Delocalisation error of stretched H₂⁺ in local and global hybrid functionals

In the limit where the two protons of H₂⁺ are far apart, the expectation value of the Hamiltonian does not depend on how the electron is shared between the two 1s orbitals. A functional with local exchange breaks this degeneracy in favour of the evenly shared state. It also adds a repulsion between the two halves that falls off as the inverse of their distance. Both effects are derived below for frozen atomic orbitals and any fraction of exact exchange, with a bound on the remainder.

1. Premises and conventions

Hartree atomic units are used: ħ, the electron mass, the elementary charge and 4πε₀ are set to 1, so lengths are in bohr and energies in hartree. The zero of energy is the state with all particles at rest and infinitely far apart. Densities count electrons and are non-negative. The Coulomb energy of two densities f and g is written

    (f|g) = ∬ f(r) g(r′)/|r − r′| d³r d³r′.

This bracket is symmetric and linear in each argument. Its kernel is positive, so it cannot decrease when one density is replaced by a pointwise larger one.

Premise 1 (system). Two point protons A and B are fixed at a distance R ≥ 1. They bind one non-relativistic electron of spin up, whose distances from them are rA and rB. The Hamiltonian, including the repulsion of the protons, is

    Ĥ = −½∇² − 1/rA − 1/rB + 1/R.    (1)

The Hamiltonian of the isolated atom is ĥ = −½∇² − 1/r.

Premise 2 (functional). A real, normalised spin-up orbital ψ with occupation ν between 0 and 1 has the density matrix γ(r,r′) = νψ(r)ψ(r′) and the density ρ = νψ². Its energy in the global hybrid is

    Etot = Elin + U − aK − (1 − a)X.    (2)

The first term is ν⟨ψ|ĥ|ψ⟩ for the atom and ⟨ψ|Ĥ|ψ⟩ for the molecule, which has ν = 1. The other terms are

    U = ½(ρ|ρ),
    K = ½ ∬ γ(r,r′)²/|r − r′| d³r d³r′,
    X = C ∫ ρ^(4/3) d³r,   C = (3/4)(6/π)^(1/3).    (3)

U is the Hartree energy, −K is the exact (Fock) exchange energy, and −X is the Dirac exchange energy of the local spin-density approximation. The constant C is that for a single spin channel; the empty spin-down channel contributes nothing. The mixing fraction a is a constant between 0 and 1, and a = 0 gives the local functional. The functional contains no correlation term.

Premise 3 (frozen orbitals). The atom has the orbital and orbital density

    φ(r) = π^(−1/2) e^(−r),   n(r) = φ(r)² = e^(−2r)/π,    (4)

whatever its occupation. Its energy (2) at occupation ν = q is called E(q). The molecule holds one electron in

    ψ = [√q φA + √(1 − q) φB]/√N,   0 ≤ q ≤ 1,    (5)

where φA and φB are copies of φ centred on the two protons, with densities nA and nB, and N normalises ψ. The energy (2) of this state is called W(q,R).

The delocalisation error is defined as the energy of the evenly shared electron minus that of the electron localised on one proton, at infinite separation:

    Δ = lim(R→∞) [W(1/2,R) − W(1,R)].    (6)

A negative Δ means that the functional favours sharing.

2. The functional for a single orbital

With a single orbital the square of the density matrix factorises:

    γ(r,r′)² = ν²ψ(r)²ψ(r′)² = ρ(r)ρ(r′).

Inserting this in (3) gives K = U at every occupation. The Fock term therefore removes the fraction a of the Hartree energy, and (2) becomes

    Etot = Elin + (1 − a)(U − X).    (7)

For ν = 1, Elin is the expectation value of the Hamiltonian, which is the quantum-mechanical energy of the state ψ. The second term of (7) is thus the error of the functional for that state, called the self-interaction error. Premise 3 fixes the orbitals independently of a, so each error of the hybrid is 1 − a times the corresponding error of the local functional.

3. Three atomic integrals

The energy of the atom needs the one-electron energy h = ⟨φ|ĥ|φ⟩, the self-repulsion J = (n|n) and the local exchange integral c = C∫n^(4/3) d³r. The radial integrals from 0 to ∞ follow from ∫ r^j e^(−pr) dr = j!/p^(j+1), valid for whole j ≥ 0 and p > 0.

One-electron energy. For a spherical function, ∇²φ = φ″ + 2φ′/r, which for (4) equals (1 − 2/r)φ. The 1/r term of the kinetic energy then cancels the attraction to the proton, leaving

    ĥφ = hφ,   h = −1/2.    (8)

Self-repulsion. The shell of the density n between radii t and t + dt holds 4t²e^(−2t) dt electrons. By Newton's shell theorem it contributes this amount times 1/max(r,t) to the Coulomb potential v of n at radius r. The shells inside r contribute [1 − (1 + 2r + 2r²)e^(−2r)]/r, and those outside contribute (1 + 2r)e^(−2r). Their sum is

    v(r) = 1/r − w(r),   w(r) = (1 + 1/r)e^(−2r).    (9)

Since 1/max(r,t) ≤ 1/t, the potential is largest at the centre, and v(r) ≤ v(0) = 1 everywhere. Integrating v against n gives

    J = ∫ 4r e^(−2r) dr − ∫ 4(r² + r)e^(−4r) dr
      = 1 − 1/8 − 1/4 = 5/8.    (10)

Local exchange. The density (4) gives n^(4/3) = π^(−4/3) e^(−8r/3). Its integral over space is 4π × π^(−4/3) × 2/(8/3)³ = (3/4)³π^(−1/3). Multiplying by C yields

    c = (3/4)⁴ (6/π²)^(1/3).    (11)

The values are c = 0.2680 and J/2 = 0.3125, so

    c < J/2.    (12)

By (7) and (12), the self-interaction error of the whole atom, (1 − a)(J/2 − c), is positive for a < 1.

4. The atom with a fractional electron number

The quantum-mechanical reference for an atom with q electrons, 0 ≤ q ≤ 1, is taken to be a statistical mixture. It contains the 1s atom with probability q and the bare proton, of energy zero, with probability 1 − q. Expectation values in a mixture are linear in the probabilities. The mixture therefore has the density qn, the density matrix qφ(r)φ(r′) and the energy qh, a straight line in q.

Now evaluate the functional on the same density matrix. The term Elin is linear in the occupation and equals qh. The Hartree energy is quadratic in the density and equals q²J/2. The local exchange integral is homogeneous of degree 4/3 in the density and equals q^(4/3)c. Equation (7) gives

    E(q) = qh + (1 − a)[q²J/2 − q^(4/3)c].    (13)

For a = 1 this is the straight line of the mixture. For a < 1, compare it with the chord qE(1) that joins its own end points, E(0) = 0 and E(1). The terms in h cancel in the difference:

    E(q) − qE(1) = (1 − a) q [c(1 − q^(1/3)) − (1 − q)J/2].

Between 0 and 1 the cube root of q is at least q, so 1 − q^(1/3) ≤ 1 − q. Hence

    E(q) − qE(1) ≤ −(1 − a) q(1 − q)(J/2 − c).    (14)

By (12) the right-hand side is negative for 0 < q < 1 and a < 1. The energy of the fractionally occupied atom lies below the chord throughout the open interval.

The slope of (13) is

    ε(q) = dE/dq = h + (1 − a)[qJ − (4/3)q^(1/3)c].    (15)

This slope is the orbital energy, as a direct evaluation shows. Varying (2) with respect to γ gives a one-electron operator with four parts: ĥ, the Hartree potential qv, the Fock operator weighted by a, and the local potential −(1 − a)(4/3)Cρ^(1/3). Their expectation values in φ are h, qJ, −aqJ and −(1 − a)(4/3)q^(1/3)c, and these add up to (15). In the mixture the slope is h at every q, whereas for a < 1 the orbital energy of the functional depends on the occupation.

5. The molecule at finite distance

The molecule has a whole number of electrons, so its relation to the fractional atoms of (13) has to be established. The three pieces of (7) are evaluated in turn for the orbital (5). Each is split into a leading part and a remainder bounded by a multiple of the overlap of φA and φB.

Step 1: overlap integrals and density.

Introduce the spheroidal coordinates λ = (rA + rB)/R, running from 1 to ∞, and μ = (rA − rB)/R, running from −1 to 1. Then rA = R(λ + μ)/2 and rB = R(λ − μ)/2. After integration over the azimuth the volume element is (πR³/4)(λ² − μ²) dλ dμ.

The product of the two orbitals is m = φAφB = e^(−Rλ)/π, which does not depend on μ. Integrating first over μ and then over λ gives the overlap S and a second integral k:

    S = ∫ m d³r = (R³/4) ∫ (2λ² − 2/3)e^(−Rλ) dλ
      = (1 + R + R²/3)e^(−R),    (16)

    k = ∫ (m/rA) d³r = R² ∫ λ e^(−Rλ) dλ = (1 + R)e^(−R).    (17)

Comparison of the two shows that 0 < k < S.

Write b = √(q(1 − q)), which is at most 1/2, and ρ₀ = q nA + (1 − q)nB. Squaring (5) and requiring that the density integrate to 1 gives

    ρ = (ρ₀ + 2bm)/N,   N = 1 + 2bS.    (18)

Thus 1 ≤ N ≤ 1 + S. For p > 0 the function 1 − N^(−p) vanishes at N = 1, and its slope is at most p for N ≥ 1. Therefore

    0 ≤ 1 − N^(−p) ≤ pS.    (19)

Step 2: the expectation value of the Hamiltonian.

By (1) and (8), ĤφB = (h − 1/rA + 1/R)φB. Multiply by φB and integrate. The attraction of nB to proton A is −v(R), so (9) gives

    ⟨φB|Ĥ|φB⟩ = h − v(R) + 1/R = h + w(R).

By symmetry ⟨φA|Ĥ|φA⟩ has the same value. Multiplying by φA instead and using (16) and (17) gives

    ⟨φA|Ĥ|φB⟩ = (h + 1/R)S − k.

In the state (5) the two diagonal elements carry weights that add up to 1/N, and the off-diagonal element carries the weight 2b/N. The terms in h combine to h(1 + 2bS)/N = h, so

    Elin = h + δ₁,   δ₁ = [w(R) + 2b(S/R − k)]/N.    (20)

For R ≥ 1 each of the quantities w(R) = k e^(−R)/R, S/R and k lies between 0 and S. In particular |S/R − k| ≤ S. With 2b ≤ 1 and N ≥ 1 it follows that |δ₁| ≤ 2S.

The quantum-mechanical energy of the state (5) therefore tends to h for every q, and it has no term in 1/R. This is the degeneracy against which the functional is measured.

Step 3: the Hartree energy.

Insert (18) in U = ½(ρ|ρ) and write U₀ = ½(ρ₀|ρ₀):

    N²U = U₀ + 2b(ρ₀|m) + 2b²(m|m).    (21)

The potential of ρ₀ is q v(rA) + (1 − q)v(rB), which is at most 1 because v ≤ 1. As ρ₀ integrates to 1 and m to S, this gives U₀ ≤ 1/2 and (ρ₀|m) ≤ S. The inequality (φA − φB)² ≥ 0 gives m ≤ (nA + nB)/2. The potential of that average density is also at most 1, so (m|m) ≤ S. With b ≤ 1/2, equation (21) shows that N²U − U₀ lies between 0 and 3S/2.

To remove the normalisation, write

    U − U₀ = (N²U − U₀)/N² − U₀(1 − N^(−2)).

The first term lies between 0 and 3S/2. By (19) the subtracted term lies between 0 and S. Hence −S ≤ U − U₀ ≤ 3S/2.

Expanding ρ₀ in U₀ gives two on-site terms and a cross term:

    U₀ = [q² + (1 − q)²]J/2 + q(1 − q)(nA|nB).

By (9), (nA|nB) = ∫ nA v(rB) d³r = v(R) − ∫ nA w(rB) d³r. In spheroidal coordinates nA w(rB) = (1 + 1/rB)e^(−2Rλ)/π, and the last integral becomes

    (R³/4) ∫ (2λ² − 2/3 + 4λ/R)e^(−2Rλ) dλ = (3/8 + 3R/4 + R²/6)e^(−2R).

Subtracting this from v(R) gives

    (nA|nB) = 1/R − (1/R + 11/8 + 3R/4 + R²/6)e^(−2R).    (22)

For R ≥ 1 the bracket in (22) is at most (19/8)(1 + R + R²/3), as a comparison term by term shows, and (19/8)e^(−R) is less than 1. So (nA|nB) falls short of 1/R by less than S. Its coefficient q(1 − q) is at most 1/4, so replacing it by 1/R changes U₀ by at most S/4. Altogether

    U = [q² + (1 − q)²]J/2 + q(1 − q)/R + δ₂,    (23)

where −5S/4 ≤ δ₂ ≤ 3S/2, and thus |δ₂| ≤ 3S/2.

Step 4: the local exchange energy.

At each point of space let y be the larger and z the smaller of √q φA and √(1 − q) φB. Then N^(4/3)ρ^(4/3) = (y + z)^(8/3), and yz = bm. Keeping the two separate powers y^(8/3) + z^(8/3) in place of (y + z)^(8/3), integrating and multiplying by C gives the sum of two atomic terms,

    X₀ = [q^(4/3) + (1 − q)^(4/3)]c.

Because q^(4/3) ≤ q and (1 − q)^(4/3) ≤ 1 − q, we have X₀ ≤ c.

The difference between the two integrands obeys

    0 ≤ (y + z)^(8/3) − y^(8/3) − z^(8/3) ≤ (8/3)2^(5/3) y^(2/3) yz.    (24)

The lower bound follows on writing (y + z)^(8/3) as y(y + z)^(5/3) + z(y + z)^(5/3). For the upper bound, the mean value theorem gives (y + z)^(8/3) − y^(8/3) ≤ (8/3)(y + z)^(5/3) z, and y + z ≤ 2y.

By (4), y is at most π^(−1/2), so y^(2/3) ≤ π^(−1/3). The integral of yz is bS ≤ S/2. Integrating (24) and multiplying by C therefore gives

    0 ≤ N^(4/3)X − X₀ ≤ 2(24/π²)^(1/3) S < 3S.

The normalisation is removed as in Step 3:

    X − X₀ = (N^(4/3)X − X₀)/N^(4/3) − X₀(1 − N^(−4/3)).

The first term lies between 0 and 3S. By (19) the subtracted term lies between 0 and (4/3)cS, which is less than S by (10) and (12). Hence

    X = [q^(4/3) + (1 − q)^(4/3)]c + δ₃,   |δ₃| ≤ 3S.    (25)

The local exchange energy thus reaches its limit exponentially and contains no term in 1/R.

6. Result

Insert (20), (23) and (25) in (7), and split h as qh + (1 − q)h. The terms that do not depend on R group into two copies of the atomic energy (13), one with q electrons and one with 1 − q:

    W(q,R) = E(q) + E(1 − q) + (1 − a)q(1 − q)/R + δ.    (26)

The remainder is δ = δ₁ + (1 − a)(δ₂ − δ₃). Adding the three bounds gives, for every q and every R ≥ 1,

    |δ| ≤ D(R) = [2 + 9(1 − a)/2](1 + R + R²/3)e^(−R).    (27)

D(R) vanishes as R → ∞. In that limit the functional assigns to the one-electron molecule the energy of two separate atoms with fractional electron numbers.

Since E(0) = 0, the localised state q = 1 tends to E(1), and the evenly shared state tends to 2E(1/2). The definition (6) becomes Δ = 2E(1/2) − E(1). From (13),

    E(1) = h + (1 − a)(J/2 − c),
    2E(1/2) = h + (1 − a)(J/4 − 2^(−1/3)c).

Subtracting gives the delocalisation error:

    Δ = (1 − a)[−J/4 + (1 − 2^(−1/3))c].    (28)

Sharing the electron halves the Hartree energy, which gives the negative term. It reduces the magnitude of the local exchange energy by the factor 2^(−1/3), which gives the positive term. The negative term is the larger in magnitude: (14) at q = 1/2 gives Δ ≤ −(1 − a)(J/2 − c)/2, so Δ < 0 for every a < 1.

At finite distance, (26) with q = 1/2 reads

    W(1/2,R) = E(1) + Δ + (1 − a)/(4R) + δ.    (29)

Equations (26) to (29) hold under Premises 1 to 3: fixed protons with R ≥ 1, one non-relativistic spin-up electron, the functional (2) without correlation, and the frozen orbitals (4) and (5).

7. Consequences

The spurious repulsion. Four contributions in 1/R enter (26). The protons repel with 1/R. Each part of the electron is attracted to the opposite proton, which gives −q/R − (1 − q)/R = −1/R and cancels their repulsion. The Hartree cross term adds q(1 − q)/R, and Fock exchange removes the fraction a of it. By (25), local exchange removes none of the rest.

For a = 0 the surviving term is the Coulomb repulsion of two fragments with net charges 1 − q and q, equal to 1/(4R) for even sharing. By (20) no such term is present in the expectation value of Ĥ. The product R D(R) tends to zero, so at large enough R this term exceeds |δ| in (29). For a < 1 the curve W(1/2,R) therefore approaches its limit from above.

Even sharing has the lowest energy. Let W₀ = W − δ be the explicit part of (26), and take a < 1. Using (13) and q² + (1 − q)² − 1 = −2q(1 − q),

    W₀ − E(1) = (1 − a)[−q(1 − q)(J − 1/R) + c(1 − q^(4/3) − (1 − q)^(4/3))].    (30)

The slope of W₀ with respect to q is ε(q) − ε(1 − q) + (1 − a)(1 − 2q)/R. Put α = (1 − q)^(1/3) and β = q^(1/3). Then α³ − β³ = 1 − 2q, so α − β = (1 − 2q)/M with M = α² + αβ + β². With (15) the slope factorises:

    ∂W₀/∂q = −(1 − a)(1 − 2q)[J − 1/R − 4c/(3M)].

Both α and β lie between 0 and 1, so M ≥ α³ + β³ = 1. The square bracket is therefore at least J − 1/R − 4c/3. By (12), J − 4c/3 is positive, and the bracket is positive for all q when

    R > R₀ = 1/(J − 4c/3).    (31)

Under this condition W₀ falls from q = 0 to q = 1/2 and rises again up to q = 1. The bound (27) is the same for every q, so the minimum of the full energy W over q lies within D(R) of W₀(1/2,R).

Dependence on the mixing fraction. The error Δ and the repulsion both carry the factor 1 − a. Within the family (2), each vanishes at a = 1 and at no smaller value.

Correcting the whole atom does not remove Δ. Suppose the constant C is rescaled so that c becomes J/2. Then E(1) = h, and the whole atom has no self-interaction error. The remainder δ₃ is rescaled by the same factor and still vanishes at infinite distance, so (28) applies with c = J/2:

    Δ = (1 − a)(1 − 2^(2/3))J/4.

This is negative for a < 1. The Hartree and local exchange terms scale as q² and q^(4/3), so a coefficient that makes them cancel at q = 1 cannot make them cancel at q = 1/2.

8. Numerical illustration: H₂⁺ with 25 percent exact exchange

Take the hybrid (2) with a = 0.25 and stretch the molecule to R = 20 bohr. All values below belong to the frozen-orbital model of Premises 1 to 3.

With J = 5/8 and c = 0.2680, equation (13) gives the two dissociation limits:

    electron on one proton:   E(1) = -0.4667 hartree
    electron evenly shared:   2E(1/2) = -0.5424 hartree

The quantum-mechanical value is h = −1/2 hartree for both. The hybrid places the localised state too high by 0.0333 hartree and the shared state too low by 0.0424 hartree.

In (28) the Hartree term, net of Fock exchange, contributes -0.1172 hartree and the local exchange term contributes 0.0415 hartree. Their sum is

    Δ = -0.0757 hartree = −2.06 eV.

This is three quarters of the value for the local functional, which is -0.1010 hartree, or −2.75 eV.

At R = 20 bohr the overlap (16) is S = 3.2 × 10⁻⁷, and (27) limits the remainder to 1.7 × 10⁻⁶ hartree. The spurious repulsion in (29) is

    (1 − a)/(4R) = 0.0094 hartree = 0.255 eV,

which exceeds that limit by a factor of more than a thousand. Equation (29) then gives W(1/2,R) = -0.5330 hartree, while by (20) the expectation value of Ĥ in the same state lies within 6.4 × 10⁻⁷ hartree of −1/2.

The distance exceeds R₀ = 3.74 bohr, so by (31) the energy W₀ falls steadily as charge moves from one proton to the other until the two shares are equal. Equation (30) gives these values of W₀ − E(1), which are the same for q and 1 − q:

    q = 0:      0 eV
    q = 1/8:    -0.73 eV
    q = 1/4:    -1.32 eV
    q = 3/8:    -1.68 eV
    q = 1/2:    -1.81 eV

At 20 bohr the hybrid thus puts the evenly shared electron 1.81 eV below its own energy for a hydrogen atom and a bare proton. As the protons move further apart the repulsion dies away, and this spurious stabilisation grows to 2.06 eV.

Equation (30) for W₀ − E(1) is plotted against the share q for the hybrid (a = 1/4) and the local functional (a = 0) at R = 20 bohr, and for the hybrid at infinite separation, where the minimum equals Δ. All three curves are lowest at even sharing, whereas full exact exchange (a = 1) would give zero for every q. At the same distance, the hybrid keeps the shape of the local functional's curve and only reduces its depth by the factor 1 − a.

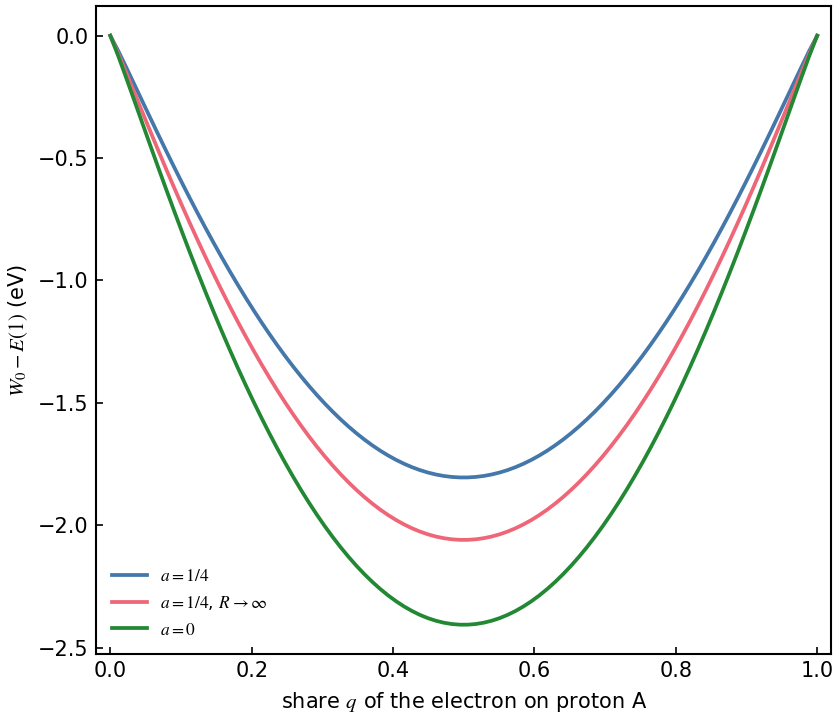

